\section*{Choked flow through a gas-line orifice: limits and scaling}

\textbf{Student.} Gas leaves a cylinder because the pressure outside is lower. How can the leak rate then be independent of the outside pressure?

\textbf{Lecturer.} Let me state the claim with its premises, and you can attack them one by one. An ideal gas with constant heat-capacity ratio $\gamma>1$ and molar mass $M$ rests at absolute pressure $p_0$ and temperature $T_0$. It flows steadily and isentropically through a converging passage whose smallest section has area $A=\pi d^2/4$. All losses and the contraction of the jet are put into a constant discharge coefficient $C_d$. The pressure outside is $p_b$. Then
\begin{equation}
\dot m=C_dA\,p_0\sqrt{\frac{\gamma M}{RT_0}}\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}}
\quad\text{for}\quad
\frac{p_b}{p_0}\le r_*=\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma}{\gamma-1}} .
\label{choked}
\end{equation}

\textbf{Student.} Before any gas dynamics, how much of that follows from units alone?

\textbf{Lecturer.} Most of it. Temperature and molar mass enter the mechanics through $\theta=RT_0/M$, which has the dimension of a squared speed. Try $\dot m\propto A^a p_0^b\theta^c$. Mass requires $b=1$, time requires $2b+2c=1$, and length requires $2a-b+2c=0$. So $a=1$ and $c=-\tfrac12$. The one further dimensional quantity, $p_b$, gives the ratio $r=p_b/p_0$. Hence
\begin{equation}
\dot m=C_d\,\frac{A\,p_0}{\sqrt\theta}\;\Phi(r,\gamma).
\label{dim}
\end{equation}

\textbf{Student.} You left out viscosity.

\textbf{Lecturer.} With a viscosity $\mu$ there is a further group, $\mu\sqrt\theta/(p_0d)$, and $C_d$ could depend on it. Taking $C_d$ constant is the premise that removes this group. What remains is to find $\Phi$.

\subsection*{The plateau}

\textbf{Lecturer.} Let $x$ be the pressure in the smallest section divided by $p_0$. Along an isentrope $\rho=\rho_0x^{1/\gamma}$ with $\rho_0=p_0/\theta$. The speed follows from $u^2=2\int dp/\rho$, taken from the throat pressure up to $p_0$:
\begin{equation}
u^2=\frac{2\gamma\theta}{\gamma-1}\left(1-x^{(\gamma-1)/\gamma}\right).
\end{equation}
The dimensionless mass flux $j=\rho u\sqrt\theta/p_0$ therefore obeys
\begin{equation}
j^2(x)=\frac{2\gamma}{\gamma-1}\left(x^{2/\gamma}-x^{(\gamma+1)/\gamma}\right).
\label{flux}
\end{equation}

\textbf{Student.} Put $x=0$ and the flux vanishes. Does a vacuum outside stop the leak?

\textbf{Lecturer.} No, because $x$ is the throat pressure ratio, and it need not equal $r$. Combine $\rho uA=\text{const}$, $\rho u\,du=-dp$ and $dp=a^2d\rho$, where $a$ is the speed of sound. With the Mach number $\mathrm{Ma}=u/a$ this gives
\begin{equation}
\frac{dA}{A}=(\mathrm{Ma}^2-1)\frac{du}{u}.
\end{equation}
Gas that starts from rest and speeds up in a converging passage is subsonic there. It can reach $\mathrm{Ma}=1$ where $dA=0$, at the smallest section, and cannot exceed it before that section. Now use $a^2=\gamma\theta x^{(\gamma-1)/\gamma}$ in the expression for $u^2$: the condition $\mathrm{Ma}\le1$ becomes $x\ge r_*$.

\textbf{Student.} And what selects $x$ in that range?

\textbf{Lecturer.} The boundary condition that a subsonic jet leaves at the outside pressure. If $r>r_*$, then $x=r$ and $\Phi=j(r)$. If $r<r_*$, a subsonic exit would need $x=r<r_*$, which contradicts $x\ge r_*$. The exit is then sonic, with $x=r_*$. Lowering $p_b$ further changes nothing in the throat, so $\Phi$ stays at
\begin{equation}
\Phi_*=j(r_*)=\sqrt\gamma\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}} .
\end{equation}
Inserted into \eqref{dim}, this is \eqref{choked}. The independence of $p_b$ rests on the constant $C_d$ as well as on the sonic throat.

\subsection*{Numbers for the cylinder}

\textbf{Student.} Then give me a leak rate. Silane, 50 bar, a restrictive flow orifice of 0.25 mm.

\textbf{Lecturer.} I read the pressure as absolute and take $T_0=$ 298 K and $p_b=$ 1 bar. The molecular mass is 32.12 amu. I assume $\gamma=$ 1.2 and $C_d=$ 0.8. The critical ratio is $r_*=$ 0.564, while $r=$ 0.0200, so the flow is choked. With $\Phi_*=$ 0.649,
\begin{equation}
\dot m=C_d\,\frac{A\,p_0}{\sqrt\theta}\,\Phi_*
\end{equation}
gives 0.458 g/s, or 0.0143 mol/s.

\textbf{Student.} You assumed two of the inputs, and you assumed an ideal gas at this pressure. Is that a number for silane?

\textbf{Lecturer.} It is a number for a model gas with silane's molecular mass. What we can do is find how the answer responds when each premise is bent.

\subsection*{Outside pressure: from a trickle to the plateau}

\textbf{Student.} Start with $r$. What happens when the cylinder is almost empty and $p_0$ barely exceeds $p_b$?

\textbf{Lecturer.} Set $\varepsilon=1-r$ and expand \eqref{flux} to second order. With exponents $\alpha=2/\gamma$ and $\beta=1+1/\gamma$, the bracket is
\begin{equation}
(\beta-\alpha)\varepsilon-\tfrac12(\beta-\alpha)(\alpha+\beta-1)\varepsilon^2,
\end{equation}
where $\beta-\alpha=(\gamma-1)/\gamma$ and $\alpha+\beta-1=3/\gamma$. Therefore
\begin{equation}
\Phi\simeq\sqrt{2\varepsilon}\left(1-\frac{3\varepsilon}{4\gamma}\right).
\label{bern}
\end{equation}
The leading term is Bernoulli's law, $\dot m=C_dA\sqrt{2\rho_0(p_0-p_b)}$. The correction is negative because the gas has expanded by the time it reaches the throat.

\textbf{Student.} A square root on one side and a constant on the other. Is there a kink at $r_*$?

\textbf{Lecturer.} No kink. Use $z=\ln(r/r_*)$. At the maximum of $j^2$ the first derivative in $z$ vanishes, and the second derivative divided by $j^2$ is $-\alpha\beta=-2(\gamma+1)/\gamma^2$. Hence, just above $r_*$,
\begin{equation}
\Phi\simeq\Phi_*\left[1-\frac{\gamma+1}{2\gamma^2}\,\ln^2\frac{r}{r_*}\right].
\label{flat}
\end{equation}
The slope is continuous and the curvature jumps.

\textbf{Student.} So where is the crossover?

\textbf{Lecturer.} That depends on the question. Choking begins at $r=r_*$. The two leading laws, $\sqrt{2\varepsilon}$ and $\Phi_*$, intersect at $\varepsilon=\Phi_*^2/2$, which for our $\gamma$ is $r=$ 0.790. That is closer to 1 than $r_*$. And by \eqref{flat} the flow factor lies a fraction $\eta$ below the plateau at
\begin{equation}
r_\eta=r_*\exp\left(\gamma\sqrt{\frac{2\eta}{\gamma+1}}\right).
\end{equation}
With $p_b$ fixed, each ratio becomes a cylinder pressure $p_0=p_b/r$.

The crossover from Bernoulli's law to the plateau is plotted here as $\Phi$ against $r$, with $\gamma=$ 1.2 held fixed. The full curve leaves the plateau without a kink at $r_*$ and runs below both leading laws where they intersect. The first correction in \eqref{bern} follows it much further from $r=1$ than the square root alone.

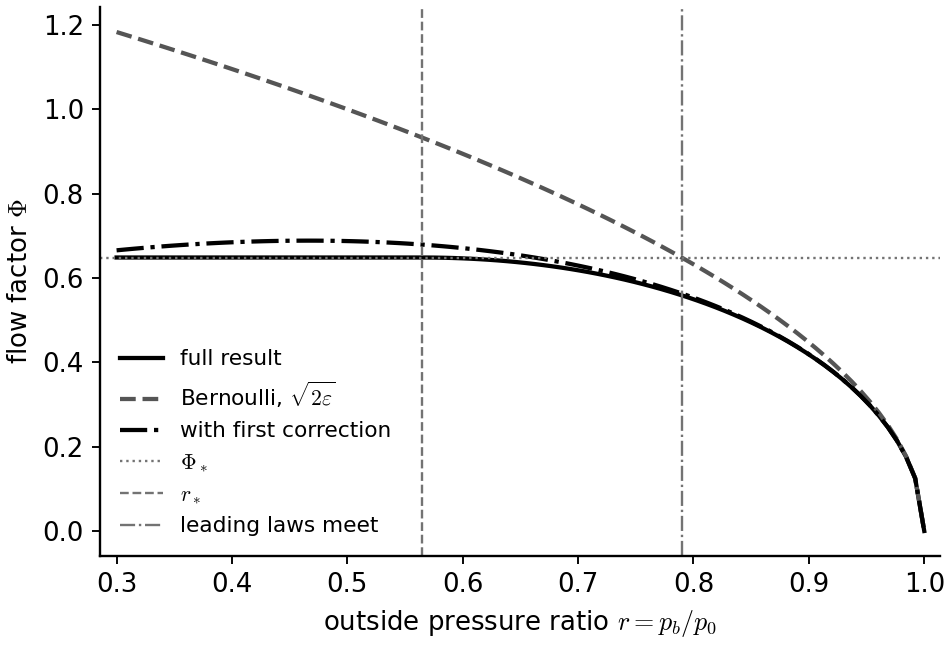

\textbf{Student.} Does the cylinder reach that crossover soon if nobody closes the valve?

\textbf{Lecturer.} Suppose the volume is 0.04 m$^3$ and its gas stays uniform and at $T_0$. The stored mass is $p_0V/\theta$, so while the flow is choked
\begin{equation}
\frac{dp_0}{dt}=-\frac{p_0}{\tau},\qquad \tau=\frac{V}{C_dA\Phi_*\sqrt\theta},\qquad
t_*=\tau\ln\frac{r_*\,p_0(0)}{p_b}.
\end{equation}
Here $\tau=$ 5650 s and choking ends after $t_*=$ 1.89 × 10⁴ s. During that time the leak rate falls exponentially with $p_0$. Independence of $p_b$ does not mean constancy in time.

\subsection*{The heat-capacity ratio}

\textbf{Student.} You assumed $\gamma$. It sits in an ugly exponent, so a wrong guess could ruin the result.

\textbf{Lecturer.} Let us bound the damage. For $g=\gamma-1\to0$,
\begin{equation}
\ln\Phi_*=\tfrac12\ln(1+g)-\frac{2+g}{2g}\ln\left(1+\frac g2\right)
=-\frac12+\frac{3g}{8}+O(g^2),
\end{equation}
so $\Phi_*\simeq e^{-1/2}(1+3g/8)$. The derivative for any $\gamma>1$ is
\begin{equation}
\frac{d\ln\Phi_*}{d\gamma}=\frac{1}{(\gamma-1)^2}\left[\ln\frac{\gamma+1}{2}-\frac{\gamma-1}{2\gamma}\right].
\end{equation}
The inequality $\ln(1+y)\ge y/(1+y)$ with $y=(\gamma-1)/2$ shows that the logarithm is at least $(\gamma-1)/(\gamma+1)$, which exceeds $(\gamma-1)/(2\gamma)$. So $\Phi_*$ rises with $\gamma$.

\textbf{Student.} Rising to what?

\textbf{Lecturer.} In classical equipartition with $f\ge3$ quadratic degrees of freedom, $\gamma=1+2/f\le5/3$. The value at $5/3$ is 1.20 times the limit at $\gamma\to1$. That ratio bounds the error from a wrong $\gamma$ in this class of gases.

\textbf{Student.} And the limit of large $\gamma$, even if no such gas belongs to your class?

\textbf{Lecturer.} Formally, the density becomes independent of pressure, since $\rho\propto p^{1/\gamma}$. Expanding $\ln\Phi_*$ in $1/\gamma$ gives
\begin{equation}
\Phi_*\simeq\sqrt2\left[1-\frac{\ln(\gamma/2)+\frac12}{\gamma}\right],\qquad r_*\simeq\frac2\gamma .
\end{equation}
The leading term is Bernoulli's law into a vacuum. The small-$g$ line meets the value $\sqrt2$ at $\gamma=1+\tfrac83(\sqrt{2e}-1)=$ 4.55, beyond $5/3$. The equipartition gases lie on the small-$g$ side of this crossover.

\subsection*{Cylinder pressure: dense gas and rare gas}

\textbf{Student.} Back to my complaint. At high pressure molecules interact. What replaces proportionality to $p_0$?

\textbf{Lecturer.} Take the simplest departure: a molar volume $RT/p+B$ with constant $B$ of either sign, and the same constant heat capacity $c_p$. The isentrope $T\propto p^{(\gamma-1)/\gamma}$ is unchanged, with $\gamma$ still defined by the ideal part, and the molar enthalpy gains $Bp$. With $b=Bp_0/(RT_0)$ the flux becomes
\begin{equation}
j_b(x)=\frac{\sqrt{2\left[\frac{\gamma}{\gamma-1}\left(1-x^{(\gamma-1)/\gamma}\right)+b(1-x)\right]}}{x^{-1/\gamma}+b}.
\end{equation}

\textbf{Student.} Then the critical ratio moves too, and everything must be recomputed.

\textbf{Lecturer.} Not at first order. Choking is the maximum of $j_b$ along the isentrope, and at a maximum a small shift of $x$ costs second order. So vary $b$ at fixed $x=r_*$. There $r_*^{(\gamma-1)/\gamma}=2/(\gamma+1)$, and
\begin{equation}
\frac{\delta\dot m}{\dot m}=K\,\frac{Bp_0}{RT_0},\qquad
K=\frac{\gamma+1}{2\gamma}\left[1-(1+\gamma)r_*\right].
\end{equation}
For our $\gamma$, $K=$ −0.222: a positive $B$ lowers the flow and a negative $B$ raises it. The correction grows in proportion to $p_0/T_0$. It reaches the fraction $\eta$ when $|B|=\eta RT_0/(|K|p_0)$.

\textbf{Student.} Now the opposite end. Suppose the outside is evacuated and $p_0$ is tiny.

\textbf{Lecturer.} Then the mean free path $\lambda$ enters as a new length. For hard spheres of diameter $\sigma$, $\lambda=k_BT_0/(\sqrt2\,\pi\sigma^2p_0)$. When $\lambda\gg d$ and the wall is thin, molecules cross independently. Averaging the positive normal velocity over the Maxwell distribution gives
\begin{equation}
\dot m=\frac{A\,p_0}{\sqrt{2\pi\theta}}\,(1-r).
\end{equation}
The factor $1-r$ holds for the same gas at the same temperature on both sides: the two streams subtract.

\textbf{Student.} So there the outside pressure matters even at small $r$!

\textbf{Lecturer.} Yes, linearly. The plateau belongs to the continuum. Both regimes are proportional to $p_0$ when the outside is a vacuum, but the prefactors differ by $C_d\Phi_*\sqrt{2\pi}$, here 1.30. I place the crossover at $\lambda=d$ by convention, and assume $\sigma=$ 0.4 nm.

\subsection*{Bore, temperature and mass}

\textbf{Student.} Doubling the bore gives four times the flow. Surely that fails at both ends?

\textbf{Lecturer.} It holds as long as $d$ is the one length in the problem. At the small end, let a layer of thickness $\delta$ at the rim carry no flow. The open diameter is $d-2\delta$, so
\begin{equation}
\frac{\dot m}{\dot m_0}=\left(1-\frac{2\delta}{d}\right)^2\simeq1-\frac{4\delta}{d}.
\end{equation}
Here $\dot m_0$ is the flow without the layer. A fraction $\eta$ is lost when $\delta\simeq\eta d/4$.

At the large end, the gas in the feed line of bore $D$ is no longer at rest. Suppose you insert the static line readings $p_1,T_1$ in \eqref{choked}. The stagnation values are larger, and $p_0/\sqrt{T_0}$ exceeds $p_1/\sqrt{T_1}$ by the factor
\begin{equation}
X=\left(1+\frac{\gamma-1}{2}\mathrm{Ma}_1^2\right)^{\frac{\gamma+1}{2(\gamma-1)}}\simeq1+\frac{\gamma+1}{4}\mathrm{Ma}_1^2 .
\end{equation}
Mass conservation gives $\sqrt\gamma\,\mathrm{Ma}_1\simeq C_d\Phi_*(d/D)^2$ at leading order, so
\begin{equation}
X\simeq1+\frac{\gamma+1}{4\gamma}\,(C_d\Phi_*)^2\left(\frac dD\right)^4 .
\end{equation}
The fourth power makes this correction fall quickly as the bore shrinks.

\textbf{Student.} Temperature and molar mass are left.

\textbf{Lecturer.} They enter through $\theta$ and have no crossover inside the ideal model, because $r_*$ contains neither. Mass flow goes as $\sqrt{M/T_0}$, while molar flow goes as $1/\sqrt{MT_0}$. A relative temperature change $t$ multiplies both by $(1+t)^{-1/2}\simeq1-t/2$. The coefficient $C_d$ is a plain factor with no scale of its own.

\textbf{Student.} Put the crossovers side by side for my cylinder.

\textbf{Lecturer.} Take $\eta=$ 1\% and an assumed line bore $D=$ 4 mm. Rows with $\eta$ use the leading corrections.

\begin{center}
\begin{tabular}{ll}
\hline
Crossover & Value\\
\hline
$p_0$ where choking ends & 1.77 bar\\
$p_0$ where the flow factor is $\eta$ below $\Phi_*$ & 1.58 bar\\
$p_0$ where $\sqrt{2\varepsilon}=\Phi_*$ & 1.27 bar\\
$|B|$ that shifts the flow by $\eta$ & 22.4 cm$^3$/mol\\
$p_0$ where $\lambda=d$ (vacuum outside) & 23.2 Pa\\
Rim layer that costs $\eta$ & 0.625 $\mu$m\\
Orifice bore where $X=1+\eta$ & 2.13 mm\\
Temperature rise that costs $\eta$ & 5.96 K\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} So the outside pressure drops out of the ideal continuum model here, but the density correction does not.

\textbf{Lecturer.} Right. The cylinder lies above the choking pressure, so a lower $p_b$ leaves the flow unchanged. A constant $B$ larger in magnitude than the table's entry shifts it by more than $\eta$ at first order, and that shift shrinks in proportion to $p_0$ as the cylinder empties.